\section*{Self-consistent phonon stabilisation of an unstable polar mode}

\textbf{Conventions.} A crystal of $N$ cubic cells with periodic boundaries carries one displacement coordinate $x_i$ of mass $M$ per cell. The lattice constant is $\ell$ and the cell volume is $v=\ell^3$. The energy is
\begin{equation}
H=\sum_i\Big[\frac{p_i^2}{2M}-\frac a2x_i^2+\frac b4x_i^4\Big]+\frac14\sum_{i,j}J_{ij}(x_i-x_j)^2,\qquad a,b>0 .
\end{equation}
The couplings $J_{ij}=J_{ji}$ depend on the separation of the cells, and $J_{ii}=0$. Their transform is $J(\mathbf q)=\sum_jJ_{ij}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}$, and $J(0)-J(\mathbf q)>0$ is assumed for $\mathbf q\neq0$. Fourier amplitudes are defined by $x_i=N^{-1/2}\sum_{\mathbf q}x_{\mathbf q}e^{i\mathbf q\cdot\mathbf r_i}$. Sums over $\mathbf q$ run over the Brillouin zone and become integrals for $N\to\infty$. SI units are used.

\subsection*{Problem 1 [3 marks]}
Write the coupling energy in Fourier amplitudes. Evaluate $J(0)-J(\mathbf q)$ for nearest neighbours joined by springs of stiffness $\kappa$ on a $d$-dimensional cubic lattice.

\textbf{Solution.} Expanding the square and using $\sum_jJ_{ij}=J(0)$ gives
\begin{equation}
\frac14\sum_{i,j}J_{ij}(x_i-x_j)^2=\frac{J(0)}2\sum_ix_i^2-\frac12\sum_{i,j}J_{ij}x_ix_j
=\frac12\sum_{\mathbf q}\,[J(0)-J(\mathbf q)]\,|x_{\mathbf q}|^2 .
\end{equation}
A uniform displacement therefore costs no coupling energy. Each bond appears twice in the double sum, so a spring energy $\kappa(x_i-x_j)^2/2$ per bond corresponds to $J_{ij}=\kappa$. With $\theta_\alpha=q_\alpha\ell$, the two neighbours along each axis contribute $2\kappa\cos\theta_\alpha$ to $J(\mathbf q)$, and
\begin{equation}
J(0)-J(\mathbf q)=2\kappa\sum_{\alpha=1}^{d}(1-\cos\theta_\alpha).
\end{equation}
Without the quartic term the uniform mode would have $M\Omega_0^2=-a<0$: the harmonic crystal is unstable.

\subsection*{Problem 2 [6 marks]}
Use a harmonic trial Hamiltonian with frequencies $\Omega_{\mathbf q}>0$ and the Gibbs--Bogoliubov inequality to derive the self-consistent phonon equation for the state with $\langle x_i\rangle=0$.

\textbf{Solution.} For the trial Hamiltonian $H_0$ the inequality reads $F\le F_0+\langle H-H_0\rangle_0$. Each trial mode has the thermal variance
\begin{equation}
s_{\mathbf q}=\langle|x_{\mathbf q}|^2\rangle=\frac{\hbar}{2M\Omega_{\mathbf q}}\coth\frac{\hbar\Omega_{\mathbf q}}{2k_BT},\qquad s=\langle x_i^2\rangle=\frac1N\sum_{\mathbf q}s_{\mathbf q}.
\end{equation}
The displacement distribution of a harmonic system in thermal equilibrium is Gaussian, so $\langle x_i^4\rangle=3s^2$. The kinetic terms of $H$ and $H_0$ cancel in the difference. The right-hand side of the inequality becomes
\begin{equation}
\mathcal F=\sum_{\mathbf q}\Big[k_BT\ln\Big(2\sinh\frac{\hbar\Omega_{\mathbf q}}{2k_BT}\Big)-\frac{M\Omega_{\mathbf q}^2}2s_{\mathbf q}+\frac{J(0)-J(\mathbf q)}2s_{\mathbf q}\Big]+N\Big[-\frac a2s+\frac{3b}4s^2\Big].
\end{equation}
The derivative of the logarithmic term with respect to $\Omega_{\mathbf q}$ is $M\Omega_{\mathbf q}s_{\mathbf q}$. It cancels the explicit derivative of $-M\Omega_{\mathbf q}^2s_{\mathbf q}/2$. What remains is
\begin{equation}
\frac{\partial\mathcal F}{\partial\Omega_{\mathbf q}}=\frac12\big[J(0)-J(\mathbf q)-a+3bs-M\Omega_{\mathbf q}^2\big]\frac{\partial s_{\mathbf q}}{\partial\Omega_{\mathbf q}} .
\end{equation}
Both factors of $s_{\mathbf q}$, namely $1/\Omega_{\mathbf q}$ and the hyperbolic cotangent, decrease with $\Omega_{\mathbf q}$, so the last derivative is nonzero. Stationarity therefore requires
\begin{equation}
M\Omega_{\mathbf q}^2=-a+3b\langle x^2\rangle+J(0)-J(\mathbf q).
\end{equation}
The fluctuations add $3b\langle x^2\rangle$ to the negative on-site force constant. The variance is itself fixed by the frequencies, which makes the equation self-consistent.

\subsection*{Problem 3 [6 marks]}
Let $\Delta=M\Omega_0^2$. Determine when a solution with $\Delta>0$ exists, and find the temperature $T_0$ at which $\Omega_0$ vanishes in the classical limit.

\textbf{Solution.} Since $M\Omega_{\mathbf q}^2=\Delta+J(0)-J(\mathbf q)$, the variance is a function $s(\Delta,T)$, and the unknown $\Delta$ is a zero of
\begin{equation}
f(\Delta)=\Delta+a-3b\,s(\Delta,T).
\end{equation}
Every $s_{\mathbf q}$ decreases as $\Delta$ grows, so $f$ increases strictly and tends to infinity. A positive zero exists, and is then unique, if and only if $f$ starts below zero:
\begin{equation}
a<3b\,s(0^+,T).
\end{equation}
The variance at fixed $\Delta$ grows with $T$. Once the condition holds at one temperature, it therefore holds at every higher temperature.

In the limit $\hbar\to0$ at fixed $T$ one has $s_{\mathbf q}\to k_BT/(M\Omega_{\mathbf q}^2)$. At the edge of the condition $\Delta=0$ and $M\Omega_{\mathbf q}^2=J(0)-J(\mathbf q)$, hence
\begin{equation}
k_BT_0=\frac{a}{3bG},\qquad G=\frac1N\sum_{\mathbf q}\frac1{J(0)-J(\mathbf q)} .
\end{equation}
The thermodynamic limit is taken at $\Delta>0$ before $\Delta\to0$, so the single term $\mathbf q=0$ has no weight. For finite $G$, the classical symmetric solution exists for $T>T_0$ and is absent for $T\le T_0$. The temperature $T_0$ marks the end of the symmetric solution; no free energy of a polar solution has been compared with it.

\subsection*{Problem 4 [6 marks]}
Evaluate $G$ for the nearest-neighbour model in three dimensions and show that it diverges in one and two.

\textbf{Solution.} From $1-\cos\theta\le\theta^2/2$ follows $J(0)-J(\mathbf q)\le\kappa|\boldsymbol\theta|^2$. In two dimensions, restricting the integral to the ring $\epsilon<|\boldsymbol\theta|<\pi$ gives the lower bound
\begin{equation}
G\ge\frac1{(2\pi)^2\kappa}\int_\epsilon^\pi\frac{2\pi\theta\,d\theta}{\theta^2}=\frac1{2\pi\kappa}\ln\frac\pi\epsilon .
\end{equation}
It grows without limit as $\epsilon\to0$. In one dimension the corresponding bound is $(\pi\kappa)^{-1}(1/\epsilon-1/\pi)$, which also diverges. Thus $T_0=0$ for $d\le2$: the classical symmetric solution exists at every positive temperature.

In three dimensions $1-\cos\theta\ge2\theta^2/\pi^2$ for $|\theta|\le\pi$. The integrand of $G$ is then at most $\pi^2/(4\kappa|\boldsymbol\theta|^2)$, which the volume element $4\pi\theta^2d\theta$ makes integrable. Write $G=W/(2\kappa)$ with
\begin{equation}
W=\frac1{\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi\frac{d\theta_1d\theta_2d\theta_3}{3-\cos\theta_1-\cos\theta_2-\cos\theta_3}.
\end{equation}
Integration over two of the angles gives
\begin{equation}
W=\frac2{\pi^2}\int_0^\pi\frac{K(m)}{3-\cos\theta}\,d\theta,\qquad m=\frac4{(3-\cos\theta)^2},
\end{equation}
where $K(m)=\int_0^{\pi/2}(1-m\sin^2\phi)^{-1/2}d\phi$. Watson's theorem supplies the closed form
\begin{equation}
W=\frac{\sqrt6}{96\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right).
\end{equation}
Its value is 0.50546, and the classical temperature is
\begin{equation}
k_BT_0=\frac{2\kappa a}{3bW}.
\end{equation}

\subsection*{Problem 5 [7 marks]}
Keep $\hbar$ finite. Show that quantum fluctuations lower $T_0$, and find the condition under which the symmetric solution survives to $T=0$. Evaluate it in three dimensions for the isotropic model $J(0)-J(\mathbf q)=Cu^2$, where $u=q/q_D$ and the zone is replaced by a sphere of radius $q_D$ holding the same number of modes.

\textbf{Solution.} For $y>0$ one has $\tanh y<y$, hence $\coth y>1/y$. At equal $\Delta$ and $T$, every quantum variance exceeds $k_BT/(M\Omega_{\mathbf q}^2)$. At the classical $T_0$ the quantum system therefore satisfies $a<3bs(0^+,T_0)$ and still has a symmetric solution. If its mode softens to zero at all, it does so at a lower temperature.

At $T=0$ the hyperbolic cotangent equals one. The symmetric solution exists at $T=0$, and therefore at every temperature, if
\begin{equation}
a<\frac{3b\hbar}{2\sqrt M}\,\frac1N\sum_{\mathbf q}\frac1{\sqrt{J(0)-J(\mathbf q)}} .
\end{equation}

In the isotropic model, equal mode number means $vq_D^3/(6\pi^2)=1$, and an average over the zone becomes $3\int_0^1u^2\,du$. With $\delta=\Delta/C$ the variance is
\begin{equation}
s(\Delta,T)=\frac{3\hbar}{2\sqrt{MC}}\int_0^1\frac{u^2}{\sqrt{u^2+\delta}}\coth\!\Big(\frac{\hbar\sqrt{C/M}}{2k_BT}\sqrt{u^2+\delta}\Big)du .
\end{equation}
The classical and the zero-temperature limits are elementary:
\begin{equation}
s_{\rm cl}=\frac{3k_BT}{C}\Big[1-\sqrt\delta\arctan\frac1{\sqrt\delta}\Big],\qquad
s(\Delta,0)=\frac{3\hbar}{4\sqrt{MC}}\Big[\sqrt{1+\delta}-\delta\,\mathrm{arsinh}\frac1{\sqrt\delta}\Big].
\end{equation}
Setting $\delta\to0$ yields the two criteria
\begin{equation}
k_BT_0^{\rm cl}=\frac{aC}{9b},\qquad a<\frac{9b\hbar}{4\sqrt{MC}}\quad\text{(symmetric down to }T=0).
\end{equation}
The first contains no mass. The second favours a light mode, because its zero-point variance is larger.

The isotropic model has the small-$q$ curvature of the nearest-neighbour lattice if $C=\kappa(6\pi^2)^{2/3}$. At equal $a$, $b$ and $\kappa$ its classical $T_0$ is then 1.28 times that of the lattice.

\subsection*{Problem 6 [5 marks]}
A displacement $x_i$ creates a dipole moment $Zex_i$. Relate the static dielectric constant $\varepsilon_s$ to $\Delta$ when the remaining, electronic polarisation is described by a constant $\varepsilon_\infty$.

\textbf{Solution.} A uniform macroscopic field $E$ along the displacement adds $-ZeE\bar x$ to the energy per cell, where $\bar x$ is the mean displacement. The trial distribution is now centred at $\bar x$. With $s$ the variance about the mean, $\langle x^2\rangle=\bar x^2+s$ and $\langle x^4\rangle=\bar x^4+6\bar x^2s+3s^2$. The coupling energy does not depend on $\bar x$. Stationarity with respect to $\bar x$ gives
\begin{equation}
(-a+3bs)\bar x+b\bar x^3=ZeE .
\end{equation}
Stationarity with respect to the frequencies replaces $3bs$ in the phonon equation by $3b(s+\bar x^2)$. The variance thus changes in second order of $\bar x$, and to first order the bracket equals $\Delta$. Hence $\bar x=ZeE/\Delta$. The polarisation of the mode is $Ze\bar x/v$, so
\begin{equation}
\varepsilon_s=\varepsilon_\infty+\frac{Z^2e^2}{\varepsilon_0v\Delta}.
\end{equation}
A softening mode raises $\varepsilon_s$ in inverse proportion to $\Delta$.

\subsection*{Problem 7 [6 marks]}
Set up the isotropic model for SrTiO$_3$. Compiled values are $\ell=$ 3.905 \AA\ (room temperature; listed by Zhang, 2017), $\varepsilon_s=$ 310 (room temperature; listed by Hong, 2013) and $\varepsilon_\infty=$ 5.2 (temperature not stated; listed by Pishtshev, 2010). Assumed model parameters are a room temperature of 300 K, $Z=$ 6, $M=$ 20 amu, $C=$ 10 eV/\AA$^2$ and $b=$ 35 eV/\AA$^4$. One polar component with short-range coupling is treated, and $\ell$, $\varepsilon_\infty$ and all model parameters are held independent of temperature. Find $\Delta$ at room temperature and the value of $a$ that reproduces it.

\textbf{Solution.} Solving the dielectric relation for the force constant gives
\begin{equation}
\Delta_r=\frac{Z^2e^2}{\varepsilon_0\ell^3(\varepsilon_s-\varepsilon_\infty)} .
\end{equation}
The result is 0.359 eV/\AA$^2$, which corresponds to a mode energy $\hbar\Omega_0=$ 8.66 meV.

The integral of Problem 5 at this $\Delta_r$ gives the variance $s_r=$ 0.00638 \AA$^2$. Replacing the hyperbolic cotangent by one isolates the zero-point part, which supplies 50.2 per cent of $s_r$. The phonon equation at $\mathbf q=0$ then fixes
\begin{equation}
a=3bs_r-\Delta_r .
\end{equation}
This gives $a=$ 0.310 eV/\AA$^2$. The value is positive, so the harmonic model crystal is unstable and its symmetric state at room temperature is held up by fluctuations.

\subsection*{Problem 8 [8 marks]}
For the model of Problem 7, find (a) the temperature at which $\Omega_0$ would vanish classically, (b) whether the symmetric solution survives to $T=0$ with the zero-point term kept, (c) the dielectric constant at $T=0$, and (d) the largest mass for which the answer to (b) is yes at fixed $a$, $b$ and $C$.

\textbf{Solution.} (a) The classical formula $k_BT_0^{\rm cl}=aC/(9b)$ gives 114 K. This uses the $a$ found with quantum fluctuations. If the room-temperature datum is instead fitted with the classical variance $s_{\rm cl}$, then $a=$ 0.242 eV/\AA$^2$ and $T_0^{\rm cl}=$ 89.1 K. Both classical versions lose the symmetric solution at a positive temperature.

(b) The zero-point fluctuations at $\Delta\to0$ provide the upward force constant
\begin{equation}
3b\,s(0^+,0)=\frac{9b\hbar}{4\sqrt{MC}} .
\end{equation}
Its value, 0.360 eV/\AA$^2$, exceeds $a=$ 0.310 eV/\AA$^2$. The symmetric solution therefore survives to $T=0$, and $\Omega_0$ vanishes at no temperature.

(c) At $T=0$ the scaled force constant $\delta=\Delta/C$ obeys
\begin{equation}
\delta=-\frac aC+\frac{9b\hbar}{4C\sqrt{MC}}\Big[\sqrt{1+\delta}-\delta\,\mathrm{arsinh}\frac1{\sqrt\delta}\Big].
\end{equation}
By Problem 3 the positive root is unique. It gives $\Delta=$ 0.0448 eV/\AA$^2$ and $\hbar\Omega_0=$ 3.06 meV. The dielectric relation of Problem 6 then yields $\varepsilon_s=$ 2440. The model's dielectric constant is larger at $T=0$ than at room temperature but remains finite.

(d) Equality in the zero-temperature criterion determines the limiting mass:
\begin{equation}
M_c=\frac{81\,b^2\hbar^2}{16\,a^2C} .
\end{equation}
For the present parameters $M_c=$ 26.9 amu, above the assumed $M$. A mode heavier than $M_c$ has too little zero-point motion to cancel $-a$, and its frequency vanishes at a positive temperature. The numerical results of (a) to (d) belong to the model with the stated assumed parameters.

The plot below shows the upward force constant $3b\,s(0^+,T)$ against temperature for the assumed mass, for a mass of 40 amu and in the classical limit, with $b$ and $C$ held fixed; the symmetric solution exists where a curve lies above the horizontal line $a=$ 0.310 eV/Å$^2$. The classical line crosses this level at 114 K, whereas the quantum curve for the assumed mass stays above it throughout. The curve for the heavier mode, with $M>M_c$, does cross it, at a positive temperature below the classical one.

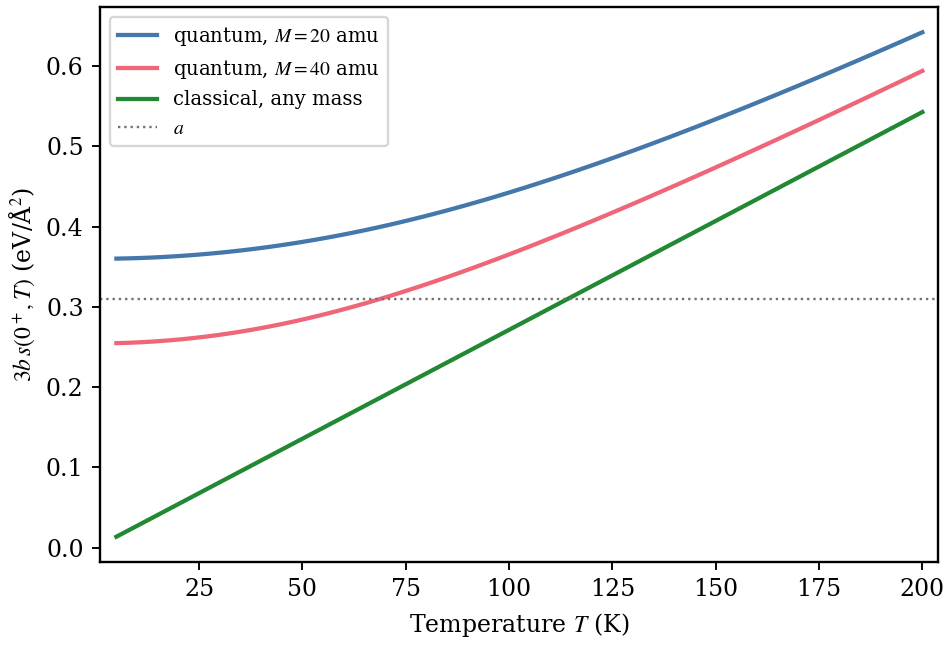

